\section*{Power-law retention tail and Weibull minimum: limits and scaling}

\paragraph{On the premises.}
A tail cell of a DRAM loses a fixed readable charge through a constant leakage current, thermally activated over a barrier $E_m-D$. Here $D\ge0$ is the barrier lowering caused by a defect. The retention time $\tau$ and the probability density $w$ of $D$ are taken as
\begin{equation}\label{eq:model}
\tau=t_m e^{-D/kT},\qquad t_m=t_\infty e^{E_m/kT},\qquad w(D)=\frac{e^{-D/E_0}}{E_0},
\end{equation}
with $k$ Boltzmann's constant and $T$ the temperature. The lowerings are independent from cell to cell and constant in time, and $D$, $E_0$, $E_m$ and $t_\infty$ do not depend on $T$. An array contains $N$ tail cells; its other cells hold their data at least until $t_m$. A cell has failed after a waiting time $t$ if $\tau<t$. Angle brackets denote averages over the lowerings.

\paragraph{On what dimensions decide.}
At one temperature the failed fraction $F$ of the tail cells depends on two times, $t$ and $t_m$, and two energies, $kT$ and $E_0$. These leave two dimensionless groups, $t/t_m$ and $\beta=kT/E_0$, and the array adds the number $N$. The mean or median of the shortest retention time $\tau_{\min}$ is therefore $t_m$ times a function of $\beta$ and $N$. The density $w$ fixes that function. A cell has failed when $D>kT\ln(t_m/t)$, so
\begin{equation}\label{eq:F}
F(t)=\int_{kT\ln(t_m/t)}^{\infty}w(D)\,dD=\left(\frac{t}{t_m}\right)^{\beta},\qquad 0<t\le t_m .
\end{equation}
Thus $t_m$ is the upper end of the tail population, whose median is $t_m2^{-1/\beta}$.

\paragraph{On the crossover at $\beta=1$.}
The density $dF/dt\propto t^{\beta-1}$ diverges at short times for $\beta<1$ and vanishes there for $\beta>1$. The mean leakage current is proportional to
\begin{equation}
\left\langle\frac1\tau\right\rangle=\frac1{t_m}\int_0^\infty e^{D/kT}w(D)\,dD=\frac1{t_m}\,\frac{\beta}{\beta-1},\qquad\beta>1 .
\end{equation}
For large $\beta$ this is $(1+1/\beta+\dots)/t_m$. At and below the temperature $T_\times=E_0/k$ the integral diverges, because $e^{D/kT}$ grows at least as fast as $w$ falls.

\paragraph{On the Weibull law as a limit.}
The array survives if all its tail cells do. Independence gives the survival probability
\begin{equation}\label{eq:S}
S=(1-F)^N=\left(1-\frac xN\right)^N,\qquad x=\left(\frac t\eta\right)^{\beta},\qquad \eta=t_mN^{-E_0/kT},
\end{equation}
where $x=NF$ is the expected number of failed cells. Expanding the logarithm, $\ln S=-x-x^2/2N-\dots$, gives at fixed $x$
\begin{equation}\label{eq:W}
S=e^{-x}\left[1-\frac{x^2}{2N}+O(N^{-2})\right].
\end{equation}
The Weibull law $S=\exp[-(t/\eta)^\beta]$, with shape $\beta$ and scale $\eta$, is the limit $N\to\infty$. Its relative error reaches order one at $x\sim\sqrt{2N}$. Its leading absolute error, $x^2e^{-x}/2N$, peaks at $x=2$ with the value $2e^{-2}/N$.

For small $x$ the binomial expansion gives $1-S=x-(1-1/N)x^2/2+\dots$. The array then follows the power law of one cell multiplied by $N$, and it crosses over to saturation near $x=1$, that is, at $t=\eta$.

\paragraph{On which cells $N$ counts.}
Let each of $M$ cells be a tail cell independently with probability $p$. For $t<t_m$,
\begin{equation}\label{eq:M}
S=(1-pF)^M=\left(1-\frac xM\right)^M,
\end{equation}
where $x$ and $\eta$ now contain the mean count $N=pM$. The same Weibull law follows, with the correction $x^2/2M$ in place of $x^2/2N$. Inserting the full cell count $M$ into $\eta$ would multiply the scale wrongly by $p^{1/\beta}$.

\paragraph{On the mean and the order of limits.}
Take a fixed count $N$ and write $a=1/\beta$. By \eqref{eq:S}, $u=F(\tau_{\min})$ has the density $N(1-u)^{N-1}$, and $\tau_{\min}=t_mu^a$. Euler's beta integral gives
\begin{equation}\label{eq:mean}
\langle\tau_{\min}\rangle=t_m\frac{\Gamma(1+a)\,\Gamma(N+1)}{\Gamma(N+1+a)}
=\eta\,\Gamma(1+a)\left[1-\frac{a(a+1)}{2N}+O(N^{-2})\right].
\end{equation}
The second form follows on inserting \eqref{eq:W} into $\langle\tau_{\min}\rangle=\eta\int ax^{a-1}S\,dx$. The Weibull mean $\eta\,\Gamma(1+a)$ therefore requires $N\gg a(a+1)/2$, a crossover that moves out as $1/2\beta^2$ for small $\beta$.

At fixed $N$ the first form equals $t_mN!/\prod_{j=1}^N(a+j)$. For $\beta\to0$ at fixed $t_m$ it becomes $t_mN!\,\beta^N[1-\beta N(N+1)/2+\dots]$ and tends to zero, while the Weibull mean diverges. The large-$N$ form of the mean thus cannot be carried to $\beta\to0$ at fixed $N$.

\paragraph{On large and small shape.}
In the Weibull limit $X=(\tau_{\min}/\eta)^\beta$ is exponentially distributed with unit mean, so $\langle X^\nu\rangle=\Gamma(1+\nu)$. The series $\ln\Gamma(1+\nu)=-\gamma\nu+\pi^2\nu^2/12-\dots$, with Euler's constant $\gamma$, supplies the mean and variance of $\ln X$. The mean and standard deviation of $\ln(\tau_{\min}/\eta)$ are then
\begin{equation}
\left\langle\ln\frac{\tau_{\min}}{\eta}\right\rangle=-\frac\gamma\beta,\qquad \sigma=\frac{\pi}{\sqrt6\,\beta}.
\end{equation}
Enlarging the array shifts the distribution of $\ln\tau_{\min}$ without narrowing it.

For $\beta\gg1$ the mean is $\eta(1-\gamma/\beta+\dots)$ and the relative spread is small. The scale has a separate crossover at $\beta\sim\ln N$, above which $\eta=t_m(1-\beta^{-1}\ln N+\dots)$. In the window $1\ll\beta\ll\ln N$ the weakest cells of different arrays agree closely with each other and yet lie far below $t_m$.

For $\beta\ll1$, with $N\gg a^2$, Stirling's series gives
\begin{equation}
\frac{\langle\tau_{\min}\rangle}{\eta}=\sqrt{2\pi a}\left(\frac ae\right)^a\left[1+\frac1{12a}+\dots\right].
\end{equation}
The median is $\eta(\ln2)^a$, so the mean rises far above $\eta$ while the median falls far below it.

\paragraph{On temperature.}
Inserting $t_m$ from \eqref{eq:model} into \eqref{eq:S} and \eqref{eq:F} gives
\begin{equation}
\eta=t_\infty e^{E_a/kT},\qquad E_a=E_m-E_0\ln N,\qquad
\ln F=-\frac{E_m}{E_0}+\frac{kT}{E_0}\ln\frac t{t_\infty}.
\end{equation}
The scale obeys an Arrhenius law whose activation energy $E_a$ drops by $E_0\ln10$ for each decade of $N$. At fixed $t>t_\infty$, however, $\ln F$ is linear in $T$. The failed count doubles with each temperature step
\begin{equation}
\Delta T=\frac{E_0\ln2}{k\ln(t/t_\infty)},
\end{equation}
until $F$ reaches one at $kT=E_m/\ln(t/t_\infty)$. At low temperature $F=e^{-E_m/E_0}[1+\beta\ln(t/t_\infty)+\dots]$. The limiting value is the fraction of cells with $D>E_m$, whose barrier is negative. An array contains such a cell with probability at most $Ne^{-E_m/E_0}$, and this bound reaches one where $E_a$ changes sign.

\paragraph{On yield and repair.}
For $N\to\infty$ at fixed $x$ the binomial number of failed cells becomes a Poisson number with mean $x$. If up to $r$ failed cells can be replaced by sound spares, the array is lost with probability
\begin{equation}\label{eq:P}
P_r=1-e^{-x}\sum_{j=0}^r\frac{x^j}{j!}=\int_0^x\frac{y^re^{-y}}{r!}\,dy
=\frac{x^{r+1}}{(r+1)!}\left[1-\frac{r+1}{r+2}\,x+\dots\right].
\end{equation}
Repair raises the short-time exponent from $\beta$ to $(r+1)\beta$. An allowed loss $\epsilon$ fixes $x_r$ through $P_r(x_r)=\epsilon$, and the longest allowed refresh interval is $\theta_r=\eta\,x_r^{1/\beta}$.

Without repair $x_0=-\ln(1-\epsilon)$, so $\theta_0=\eta\,\epsilon^{1/\beta}(1+\epsilon/2\beta+\dots)$ for small $\epsilon$. The integral in \eqref{eq:P} is the distribution function of a sum of $r+1$ independent unit exponentials. For $1\ll r\ll N$ the central limit theorem therefore gives $x_r\simeq r+1-z\sqrt{r+1}$, where a standard normal variable exceeds $z$ with probability $\epsilon$. Hence
\begin{equation}
\theta_r\simeq t_m\left(\frac{r+1}{N}\right)^{1/\beta}\left[1-\frac{z}{\beta\sqrt{r+1}}\right].
\end{equation}
Once $r+1$ is well above both $z^2$ and $z^2/\beta^2$, the interval is set by the repairable fraction, and $\epsilon$ enters through the correction.

\paragraph{On very large arrays.}
Let $w$ be cut off at a cap $D_c\le E_m$ and renormalised. With $q=e^{-D_c/E_0}$ and $t_c=t_me^{-D_c/kT}$, the failed fraction becomes
\begin{equation}
F_c=\frac{(t/t_m)^\beta-q}{1-q},\qquad t_c\le t\le t_m .
\end{equation}
Since $NF_c=(x-Nq)/(1-q)$, the uncapped count is recovered for $q\ll1$ and $x\gg Nq$. The expected count reaches a value $\xi$ at
\begin{equation}\label{eq:cap}
t=t_m\left[q+\frac{(1-q)\,\xi}{N}\right]^{1/\beta}.
\end{equation}
The choice $\xi=x_r$ gives the capped refresh interval, and $\xi=1$ gives the capped scale $\eta_c$. With $N_c=1/q$, expanding for small and large $N$ yields
\begin{equation}
\eta_c\simeq\begin{cases}
\eta\,[1+(N-1)q/\beta], & N\ll N_c\min(1,\beta),\\
t_c\,[1+(1-q)/(\beta Nq)], & N\gg N_c\max(1,1/\beta) .
\end{cases}
\end{equation}
The scaling $\eta\propto N^{-1/\beta}$ of the Weibull minimum thus holds in the window $1\ll N\ll N_c\min(1,\beta)$. For $N\gg N_c\max(1,1/\beta)$ the minimum lies close to $t_c$, where $F_c$ is linear in $t-t_c$. The excess $\tau_{\min}-t_c$ then tends to an exponential distribution, a Weibull law of shape one whatever the value of $\beta$.

\paragraph{On how passivation changes $E_0$.}
Return to the uncapped density, and let the indices $1$ and $2$ mean before and after hydrogen passivation. Assume that each defect stays active independently with probability $se^{-D/E_H}$, where $0<s\le1$ and $E_H>0$. Assume also that a passivated cell leaves the tail and that $t_m$ is unchanged. The product of this probability and $w$ is again exponential in $D$, and its decay constant and integral give
\begin{equation}
\frac1{E_{0,2}}=\frac1{E_{0,1}}+\frac1{E_H},\qquad N_2=sN_1\frac{E_{0,2}}{E_{0,1}}.
\end{equation}
The counts are means in the sense of \eqref{eq:M}. The gain in scale splits into a shape term and a count term:
\begin{equation}\label{eq:gain}
\ln\frac{\eta_2}{\eta_1}=\frac{E_{0,1}-E_{0,2}}{kT}\ln N_1+\frac{E_{0,2}}{kT}\ln\frac{N_1}{N_2}.
\end{equation}
With $\delta=E_{0,1}/E_H$ one has $E_{0,2}=E_{0,1}/(1+\delta)$ and $N_2=sN_1/(1+\delta)$, so for small $\delta$
\begin{equation}
\beta_1\ln\frac{\eta_2}{\eta_1}=\ln\frac1s+\delta\,[1+\ln(sN_1)]+O(\delta^2).
\end{equation}
Removal that is independent of $D$ leaves the shape unchanged and gains the factor $s^{-1/\beta_1}$. Selective removal contributes equally at $\delta\simeq\ln(1/s)/[1+\ln(sN_1)]$, provided this value is small and $sN_1\gg1$. At the other end, $\delta\sim sN_1$ leaves about one tail cell, and $\eta_2$ reaches $t_m$.

\paragraph{On the numbers for a recessed-channel array.}
Consider $M=8 \times 10^{9}$ cells at $358$ K, with a refresh interval $t_{\mathrm{ref}}=64$ ms, an allowed loss $\epsilon=0.01$ and $r=10$ spares. Each tail cell is modelled with one defect in the storage-node junction beside the recessed gate. The assumed parameters are $p=10^{-6}$ before passivation, $t_m=20$ s at this temperature, $E_m=0.65$ eV, $E_{0,1}=25$ meV, $E_{0,2}=15$ meV, $s=0.5$ and, where a cap is used, $D_c=0.3$ eV. They imply $E_H=37.5$ meV and $t_\infty=14.1$ ns. All results below belong to this model, and the last three rows use the cap.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Before & After\\
\hline
Mean tail count $N$ & $8000$ & $2400$\\
Shape $\beta$ & $1.23$ & $2.06$\\
$T_\times$ (K) & $290$ & $174$\\
Scale $\eta$ (ms) & $13.7$ & $454$\\
Logarithmic spread $\sigma$ & $1.04$ & $0.624$\\
$E_a$ (eV) & $0.425$ & $0.533$\\
$\Delta T$ at $t_{\mathrm{ref}}$ (K) & $13.1$ & $7.87$\\
Failed count $x$ at $t_{\mathrm{ref}}$ & $6.67$ & $0.0177$\\
Survival $e^{-x}$ without repair & $0.00126$ & $0.982$\\
$\theta_0$ (ms) & $0.330$ & $48.5$\\
$\theta_r$ (ms) & $48.8$ & $972$\\
\hline
$N_c$ & $1.63 \times 10^{5}$ & $4.85 \times 10^{8}$\\
Capped $\theta_0$ (ms) & $1.39$ & $48.6$\\
Capped $\theta_r$ (ms) & $49.2$ & $972$\\
\hline
\end{tabular}
\end{center}

Passivation multiplies $\eta$ by $33.1$. In \eqref{eq:gain} the shape term supplies the larger factor, $18.4$, and the count term supplies $1.80$. The smaller $E_0$ also shortens $\Delta T$: the passivated array has fewer failures, but their number doubles over a smaller temperature rise.

Before passivation the cap raises $\eta$ by the factor $1.04$ and $\theta_0$ by the factor $4.21$. The two differ because $Nq=0.0492$ lies below one but above $x_0=0.0101$. After passivation $Nq=4.95 \times 10^{-6}$ lies below both.

The plot below shows the expected number of failed cells against the waiting time at $T=358$ K and $t_m=20$ s, with the levels $x_0$ and $x_r$ that give the loss $\epsilon=0.01$ without spares and with $r=10$ spares. On the logarithmic axes the uncapped counts are straight lines whose slope $\beta$ rises from $1.23$ to $2.06$ on passivation, and a curve meets the two levels at its allowed intervals $\theta_0$ and $\theta_r$. The cap, drawn for the array before passivation, bends the count down only where $x$ is comparable to $Nq$, so it moves the crossing with $x_0$ up from $0.330$ ms, left of the plotted range, to $1.39$ ms and barely shifts the crossing with $x_r$.

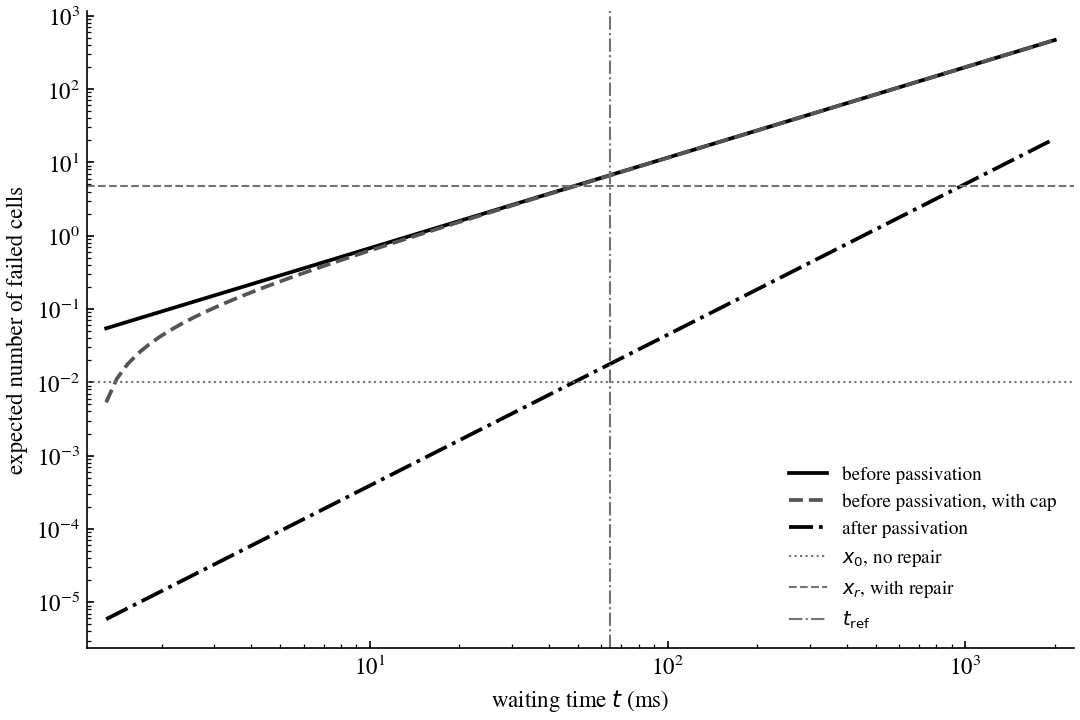

With or without the cap, neither passivation alone nor repair alone brings the allowed interval up to $64$ ms. Together they allow $972$ ms.